# Appendix A. Hard-sphere variation for a Coulomb liquid

## A.1 The system and the general inequality

Consider $N$ classical point ions of charge $Ze$ in a volume $V$ at temperature $T$, immersed in a rigid, uniform background that makes the whole neutral. This one-component plasma (OCP) is taken as the model of a liquid metal whose conduction electrons do not respond to the ions. Quantities per ion refer to the thermodynamic limit at fixed density $n=N/V$. With $\beta=1/k_BT$, define the interaction strength, the ion-sphere radius and the coupling parameter by

$$
q^2=\frac{Z^2e^2}{4\pi\varepsilon_0},\qquad a=\left(\frac{3}{4\pi n}\right)^{1/3},\qquad \Gamma=\frac{\beta q^2}{a}. \tag{A1}
$$

Let $U$ be the electrostatic energy of ions and background, without the self-energies of the point charges. Free energies are counted per ion, in units of $k_BT$, from the ideal gas at the same $n$ and $T$. For the plasma this means

$$
e^{-Nf_{\rm OCP}}=V^{-N}\int e^{-\beta U}\,d^{3N}r. \tag{A2}
$$

The reference system is a homogeneous, isotropic fluid of hard spheres of diameter $\sigma$ at the same density. Its packing fraction is $\eta=\pi n\sigma^3/6$, so that $\sigma=2a\eta^{1/3}$. Its excess free energy $f_{\rm HS}$ is fixed by the statement that $e^{-Nf_{\rm HS}}$ is the fraction of configuration space in which no two spheres overlap. These configurations carry no hard-sphere potential energy, so $-f_{\rm HS}$ is the excess entropy per ion in units of $k_B$.

The integrand of (A2) is positive, and restricting it to configurations without overlap cannot raise the integral. Jensen's inequality for the exponential then gives

$$
e^{-Nf_{\rm OCP}}\ \ge\ e^{-Nf_{\rm HS}}\left\langle e^{-\beta U}\right\rangle_{\rm HS}\ \ge\ e^{-Nf_{\rm HS}-\beta\langle U\rangle_{\rm HS}}. \tag{A3}
$$

The mean of $U$ follows from the pair distribution function $g$. The ion–ion energy per ion is $\tfrac n2\int g\,(q^2/r)\,d^3r$. The ion–background and background–background terms add $-1$ and $+\tfrac12$ times $n\int (q^2/r)\,d^3r$, which replaces $g$ by $h=g-1$. With $x=r/\sigma$ and $2\pi n\sigma^2=6\eta^{2/3}/a$, the Madelung energy per ion is

$$
\frac{\langle U\rangle}{N}=-\frac{q^2}{a}\,M,\qquad M=-6\eta^{2/3}J,\qquad J=\int_0^\infty x\,h(x)\,dx. \tag{A4}
$$

Writing $M_{\rm HS}$ for the coefficient $M$ of the hard-sphere fluid turns (A3) into the Gibbs–Bogoliubov inequality

$$
f_{\rm OCP}(\Gamma)\ \le\ \varphi_{\rm HS}(\eta,\Gamma)=f_{\rm HS}(\eta)-\Gamma M_{\rm HS}(\eta). \tag{A5}
$$

This is the general statement. It holds at each $\eta$ for which the reference fluid exists, and the lowest bound is found by minimising over $\eta$.

## A.2 A reference described by two coefficients

The model replaces $f_{\rm HS}$, $M_{\rm HS}$ and $\varphi_{\rm HS}$ by functions $f_0$, $M$ and $\varphi=f_0-\Gamma M$ that are defined by three premises.

1. The pair function solves the Ornstein–Zernike equation with the Percus–Yevick closure: $h=-1$ for $x<1$, and the direct correlation function vanishes for $x>1$. The solution is taken with $xh(x)$ absolutely integrable.
2. The free energy $f_0$ is obtained by integrating the virial pressure of this solution from zero density.
3. The resulting expressions are used on the whole interval $0<\eta<1$.

Baxter's factorisation theorem applies when the direct correlation function vanishes for $x>1$ and the structure factor $S(k)$ is finite and positive for real $k$. It states that there is a real function $Q(x)$, continuous at $x=1$ and zero for $x\ge1$, such that

$$
\frac1{S(k)}=\left|1-12\eta\int_0^1Q(x)\,e^{ikx}\,dx\right|^2, \tag{A6}
$$

$$
x\,h(x)=-Q'(x)+12\eta\int_0^1Q(t)\,(x-t)\,h(|x-t|)\,dt\qquad(x>0). \tag{A7}
$$

The wave number $k$ is measured in units of $1/\sigma$.

For $0<x<1$, both arguments of $h$ in (A7) lie inside the core, where $h=-1$. The equation then reads $Q'(x)=Ax+B$, with

$$
A=1-12\eta\int_0^1Q\,dt,\qquad B=12\eta\int_0^1t\,Q\,dt. \tag{A8}
$$

Integration with $Q(1)=0$ gives

$$
Q(x)=A\,\frac{x^2-1}{2}+B\,(x-1). \tag{A9}
$$

Thus $Q$ lies in the span of two basis functions, and no truncation has been made. The three moments needed below are

$$
\int_0^1Q\,dt=-\frac A3-\frac B2,\qquad \int_0^1tQ\,dt=-\frac A8-\frac B6,\qquad \int_0^1t^2Q\,dt=-\frac A{15}-\frac B{12}. \tag{A10}
$$

Inserting the first two into (A8) reduces the integral equation to a $2\times2$ linear system,

$$
\begin{pmatrix}1-4\eta&-6\eta\\ \tfrac32\eta&1+2\eta\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=\begin{pmatrix}1\\0\end{pmatrix}. \tag{A11}
$$

Its determinant is $(1-\eta)^2$, and its solution is

$$
A=\frac{1+2\eta}{(1-\eta)^2},\qquad B=-\frac{3\eta}{2(1-\eta)^2}. \tag{A12}
$$

Neither coefficient vanishes for $0<\eta<1$, so neither basis function can be dropped.

Two properties of the reference follow at once. Setting $k=0$ in (A6) and using (A8) gives the long-wavelength structure factor. The integral in (A7) is continuous at $x=1$, so the jump of $xh$ there, which is the contact value $g_c=g(1^+)$, equals the jump of $-Q'$ from $-(A+B)$ to zero. Hence

$$
S(0)=\frac1{A^2},\qquad g_c=A+B=\frac{2+\eta}{2(1-\eta)^2}. \tag{A13}
$$

## A.3 Madelung energy and entropy

The integral $J$ can be found without constructing $h$ outside the core. Integrate (A7) over $x$ from zero to infinity. The term $-Q'$ contributes $Q(0)$. In the other term premise 1 allows the order of integration to be exchanged, and with $x'=x-t$ and $0<t<1$,

$$
\int_{-t}^\infty x'\,h(|x'|)\,dx'=J+\frac{t^2}{2},
$$

because $h=-1$ on the negative part of the range. The term in $J$ combines with the left side through the definition of $A$, leaving

$$
AJ=Q(0)+6\eta\int_0^1t^2Q\,dt=-\frac A2-B-\frac{2\eta A}{5}-\frac{\eta B}{2}. \tag{A14}
$$

With $B/A=-3\eta/[2(1+2\eta)]$ this becomes

$$
J=-\frac12-\frac{2\eta}{5}+\frac{3\eta(2+\eta)}{4(1+2\eta)}=-\frac{10-2\eta+\eta^2}{20(1+2\eta)}. \tag{A15}
$$

Equation (A4) now gives the Madelung energy in closed form:

$$
\boxed{\ \frac{\langle U\rangle}{N}=-\frac{q^2}{a}\,M(\eta),\qquad M(\eta)=3\eta^{2/3}\,\frac{1-\eta/5+\eta^2/10}{1+2\eta}\ } \tag{A16}
$$

The structure factor provides a second way to $J$. Since $S-1$ is $n$ times the Fourier transform of $h$, inversion gives $J=(12\pi\eta)^{-1}\int_0^\infty[S(k)-1]\,dk$. At $\eta$ = 0.3, numerical integration of (A6) up to $k=20\pi$ yields −0.2966, and (A15) yields −0.2966.

On differentiating (A16), the terms in the numerator collect into $2-3\eta+\eta^3=(1-\eta)^2(2+\eta)$. By (A12) and (A13), therefore,

$$
M'(\eta)=\frac{(1-\eta)^2(2+\eta)}{\eta^{1/3}(1+2\eta)^2}=\frac{2g_c}{\eta^{1/3}A^2}. \tag{A17}
$$

This is positive for $0<\eta<1$. The coefficient $M$ rises monotonically from $0$ to $M(1)=9/10$, so larger spheres lower the Coulomb energy.

The virial theorem for hard spheres gives the pressure as $\beta P/n=1+4\eta g_c$, and thermodynamics gives $\eta f_0'=\beta P/n-1$. With $f_0(0)=0$, premise 2 leads to

$$
f_0'(\eta)=4g_c=\frac{2(2+\eta)}{(1-\eta)^2},\qquad f_0(\eta)=\frac{6\eta}{1-\eta}+2\ln(1-\eta). \tag{A18}
$$

The function $f_0$ rises monotonically from zero and diverges at $\eta=1$. Larger spheres thus cost entropy, and the minimum of $\varphi$ balances this cost against the gain in energy.

## A.4 The minimum in closed form

Both (A17) and (A18) are proportional to the contact value, which therefore factors out of the derivative of the trial function:

$$
\frac{\partial\varphi}{\partial\eta}=4g_c\left[1-\frac{\Gamma}{G(\eta)}\right],\qquad G(\eta)=2\eta^{1/3}A^2.
$$

The function $G$ is a product of positive increasing factors and runs from zero to infinity on $0<\eta<1$. For each $\Gamma>0$ the derivative consequently changes sign once, from negative to positive. There is a single minimum, at the packing fraction $\eta_*$ that solves

$$
\boxed{\ \Gamma=G(\eta_*)=\frac{2\eta_*^{1/3}(1+2\eta_*)^2}{(1-\eta_*)^4}\ } \tag{A19}
$$

Using $\sigma=2a\eta^{1/3}$ and $S(0)=1/A^2$, the same condition reads

$$
\frac{q^2}{\sigma}=\frac{k_BT}{S(0)}. \tag{A20}
$$

At the optimal diameter, the Coulomb energy of two touching ions equals the thermal energy divided by the long-wavelength structure factor of the reference.

Let $f_*(\Gamma)=\varphi(\eta_*,\Gamma)$. At fixed density $\Gamma$ is proportional to $\beta$, so the excess internal energy per ion in units of $k_BT$ is $u=\Gamma\,df_*/d\Gamma$. The dependence of $\eta_*$ on $\Gamma$ drops out of this derivative because $\varphi$ is stationary. The energy and the excess entropy $s=u-f_*$, in units of $k_B$ per ion, are then

$$
u=-\Gamma M(\eta_*),\qquad s=-f_0(\eta_*). \tag{A21}
$$

The energy obtained from the free energy thus coincides with the energy (A16) obtained from the pair function.

The excess heat capacity at constant volume, in units of $k_B$ per ion, is $c_V=u-\Gamma\,du/d\Gamma=\Gamma^2M'/G'$. At the minimum $\Gamma M'=f_0'$, so that $c_V=f_0'/(\ln G)'$. With

$$
(\ln G)'=\frac1{3\eta}+\frac4{1+2\eta}+\frac4{1-\eta}=\frac{1+25\eta+10\eta^2}{3\eta(1+2\eta)(1-\eta)}
$$

one finds

$$
c_V=\frac{6\eta_*(2+\eta_*)(1+2\eta_*)}{(1-\eta_*)(1+25\eta_*+10\eta_*^2)}. \tag{A22}
$$

Equations (A19), (A21) and (A22) give the thermodynamics of the model in parametric form, with $\eta_*$ as the parameter.

## A.5 Strong coupling

As $\Gamma\to\infty$, (A19) drives $\eta_*$ to one. Put $y=1-\eta_*$ and $\delta=(18/\Gamma)^{1/4}$. The fourth root of (A19) is

$$
\delta=y\,(1-y)^{-1/12}\left(1-\tfrac23y\right)^{-1/2}=y+\tfrac5{12}y^2+O(y^3).
$$

The right side is analytic at $y=0$ with unit slope, so the series can be inverted:

$$
y=\delta-\tfrac5{12}\delta^2+O(\delta^3),\qquad\text{that is,}\qquad (1-\eta_*)^4=\frac{18}{\Gamma}\left[1+O(\delta)\right]. \tag{A23}
$$

Near $\eta=1$, (A17) expands as $M'=\tfrac13y^2\left[1+\tfrac43y+O(y^2)\right]$. Integrating from $\eta=1$ gives

$$
M=\frac9{10}-\frac{y^3}{9}-\frac{y^4}{9}+O(y^5). \tag{A24}
$$

Insert (A23) and (A24) into $u=-\Gamma M$ and use $\Gamma=18/\delta^4$:

$$
u+\frac9{10}\Gamma=\frac{2}{\delta}\left[1-\frac54\delta+\delta+O(\delta^2)\right]=\frac2\delta-\frac12+O(\delta).
$$

In the bracket, $-\tfrac54\delta$ comes from the correction to $y^3$ and $+\delta$ from the term in $y^4$. In terms of the coupling parameter,

$$
\boxed{\ u=-\frac9{10}\,\Gamma+\left(\frac89\right)^{1/4}\Gamma^{1/4}-\frac12+O(\Gamma^{-1/4})\ } \tag{A25}
$$

The coefficient $(8/9)^{1/4}$ equals 0.971. The first term corresponds to an energy $-\tfrac9{10}q^2/a$ per ion that is independent of temperature. The remainder $u+\tfrac9{10}\Gamma$ is called the thermal energy below.

For the entropy, write (A18) as $f_0=6/y-6+2\ln y$ and use $1/y=1/\delta+\tfrac5{12}+O(\delta)$. This gives $f_0=6/\delta+2\ln\delta-\tfrac72+O(\delta)$, and adding $u$ gives

$$
f_*=-\frac9{10}\,\Gamma+\frac8\delta+2\ln\delta-4+O(\delta). \tag{A26}
$$

Applying $\Gamma\,d/d\Gamma=-\tfrac14\delta\,d/d\delta$ to the displayed terms returns those of (A25).

## A.6 Numerical values

The first table lists the root of (A19) and the energy (A21) at five couplings. Its third column tests the leading form of (A23), and its last two columns compare the thermal energy with the expansion (A25).

| $\Gamma$ | $\eta_*$ | $\Gamma(1-\eta_*)^4/18$ | $u$ | $u+\tfrac9{10}\Gamma$ | $2/\delta-\tfrac12$ |
|---|---|---|---|---|---|
| 1 | 0.0440 | 0.046 | -0.341 | 0.559 | 0.471 |
| 10 | 0.2618 | 0.165 | -7.691 | 1.309 | 1.227 |
| 100 | 0.4985 | 0.351 | -87.38 | 2.622 | 2.571 |
| 1000 | 0.6846 | 0.550 | -895.01 | 4.991 | 4.960 |
| 10000 | 0.8108 | 0.712 | -8990.8 | 9.227 | 9.210 |

The last two columns differ by less than $1/10$ in each row, and the difference decreases down the table. By (A19) the third column equals $\eta_*^{1/3}(1+2\eta_*)^2/9$, which is below one. The leading form $\eta_*\approx1-\delta$ therefore underestimates the packing fraction at each finite coupling.

The second table treats two model melts, a monovalent one of the alkali kind and a denser trivalent one of the kind of a molten wiring metal. Valence, density and temperature are assumed parameters, and the results belong to these models with their rigid background.

| Quantity | Monovalent melt | Trivalent melt |
|---|---|---|
| $Z$ (assumed) | 1 | 3 |
| $n$ in nm$^{-3}$ (assumed) | 13 | 50 |
| $T$ in K (assumed) | 350 | 1000 |
| $a$ in nm | 0.264 | 0.168 |
| $\Gamma$ | 181 | 893 |
| $\eta_*$ from (A19) | 0.552 | 0.677 |
| $\sigma$ in nm | 0.433 | 0.296 |
| $S(0)$ of the reference | 0.00907 | 0.00197 |
| Energy per ion from (A16), in eV | -4.818 | -68.849 |
| Energy per ion from (A25), in eV | -4.820 | -68.852 |
| $-\tfrac9{10}q^2/a$ in eV | -4.912 | -69.266 |
| Excess entropy $s$ | −5.80 | −10.3 |
| Excess heat capacity $c_V$ | 2.23 | 3.52 |

Valence, density and temperature enter $\eta_*$, $s$ and $c_V$ through the single combination $\Gamma$. The trivalent melt has the larger coupling and hence the larger packing fraction and the lower excess entropy.

## A.7 Comparison with the general statement

**Low packing fraction.** For the hard-sphere fluid itself, the first-order term of the cluster expansion of $g$ is $n$ times the overlap volume of two spheres of radius $\sigma$ whose centres are a distance $r$ apart. Thus

$$
h=8\eta\left(1-\tfrac34x+\tfrac1{16}x^3\right)+O(\eta^2)\qquad(1<x<2),
$$

and $h=O(\eta^2)$ for $x>2$. Adding the contribution $-\tfrac12$ of the core gives $J=-\tfrac12+\tfrac{11}{10}\eta+O(\eta^2)$. The contact value $1+\tfrac52\eta+O(\eta^2)$ gives $f_{\rm HS}=4\eta+5\eta^2+O(\eta^3)$. The expansions of (A15) and (A18) begin with the same terms. Through these orders the two-coefficient model reproduces the right side of (A5).

**Hard-sphere and plasma references.** Let $p$ be the normalised Boltzmann distribution of the plasma and $p_0$ the uniform distribution over configurations without overlap. On those configurations $\ln(p_0/p)=\beta U+Nf_{\rm HS}-Nf_{\rm OCP}$. Averaging with $p_0$ gives

$$
\varphi_{\rm HS}-f_{\rm OCP}=\frac1N\int p_0\ln\frac{p_0}{p}\,d^{3N}r. \tag{A27}
$$

The gap in (A5) is the relative entropy per ion of the two distributions. It vanishes if the plasma serves as its own reference, $p_0=p$. With a rigid background, no hard-sphere reference can therefore give a lower bound than the OCP reference does.

The gap is limited by the Lieb–Narnhofer theorem, which states that $U/N\ge-\tfrac9{10}q^2/a$ for each configuration of point ions in a uniform neutralising background. The limiting value is the energy of one ion at the centre of a neutralising sphere of radius $a$: the attraction contributes $-\tfrac32q^2/a$ and the self-energy of the sphere $+\tfrac35q^2/a$. Inserting the theorem into (A2) and combining it with (A5) gives

$$
-\frac9{10}\,\Gamma\ \le\ f_{\rm OCP}\ \le\ \varphi_{\rm HS}. \tag{A28}
$$

The model respects the lower limit at each coupling, because $M<9/10$ and $f_0>0$. Its leading term at strong coupling is the ion-sphere energy, since $M(1)=\tfrac32-\tfrac35$. The left inequality in (A28) also limits the amount by which the model can exceed the plasma free energy:

$$
f_*-f_{\rm OCP}\ \le\ \Delta=f_*+\frac9{10}\,\Gamma. \tag{A29}
$$

By (A26), $\Delta/\Gamma$ tends to zero as $\Gamma^{-3/4}$. For the monovalent melt $\Delta$ = 8.90, which is 5.5 % of $\tfrac9{10}\Gamma$. For the trivalent melt $\Delta$ = 15.2, or 1.9 %.

**Origin of the exponent.** Take a trial function whose leading terms near $\eta=1$ are $-\tfrac9{10}\Gamma+b\,\Gamma y^m+d\,y^{-\nu}$, with positive constants $b$, $d$, $m$ and $\nu$. Setting its derivative with respect to $y$ to zero gives

$$
y^{m+\nu}=\frac{\nu d}{mb\,\Gamma},\qquad u+\frac9{10}\Gamma=b\,\Gamma y^m\propto\Gamma^{\nu/(m+\nu)}. \tag{A30}
$$

The double zero of $M'$ at $\eta=1$ sets $m=3$ and $b=1/9$. The simple pole of the virial entropy sets $\nu=1$ and $d=6$. These values return $y^4=18/\Gamma$ and the exponent $1/4$.

Premise 2 is needed for this exponent. If it is replaced by the compressibility relation $\beta\,\partial P/\partial n=1/S(0)=A^2$, two integrations give

$$
f_0=\frac{3}{2(1-\eta)^2}-\frac32-\ln(1-\eta).
$$

Then $\nu=2$ and $d=3/2$, so that to leading order $y^5=9/\Gamma$ and the thermal energy is $(\Gamma/9)^{2/5}$. The term $-\tfrac9{10}\Gamma$ is the same for both choices, because it is fixed by $M(1)$.

**Range of the statements.** Inequality (A5) was proved for the functions $f_{\rm HS}$ and $M_{\rm HS}$ of a hard-sphere fluid, whereas (A16)–(A26) follow from premises 1–3. By the Kepler–Hales theorem, equal spheres cannot be packed beyond $\eta=\pi/\sqrt{18}$, which is 0.7405. Equation (A19) reaches this value at $\Gamma$ = 2455. Both model melts lie below this coupling, and the last row of the first table lies above it. For larger couplings no hard-sphere system corresponds to $\eta_*$, so the limit $\Gamma\to\infty$ in (A23), (A25) and (A26) is a property of the two-coefficient model continued by premise 3.

The thermal energy $u+\tfrac9{10}\Gamma$ from (A19) and (A21) is plotted against $\Gamma$ on logarithmic axes, together with its expansion $2/\delta-\tfrac12$ from (A25) and the leading term $2/\delta=(8\Gamma/9)^{1/4}$ alone. The leading term lies above the model curve, while the expansion lies slightly below it, by 0.088 at $\Gamma$ = 1 and by 0.031 at $\Gamma$ = 1000. The expansion thus follows the model closely already at the marked couplings of the two melts, before $\eta_*$ reaches close packing at $\Gamma$ = 2455.

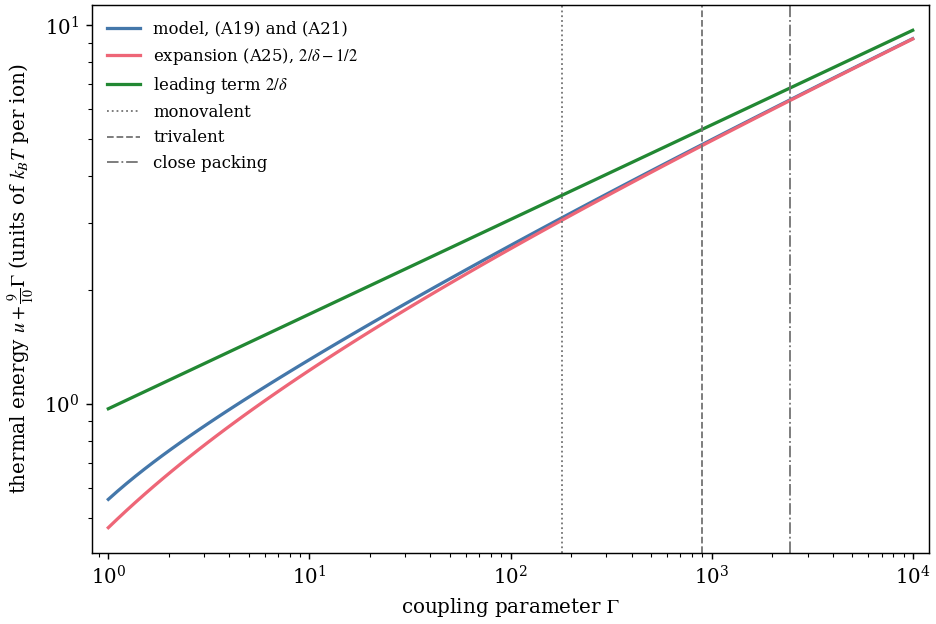

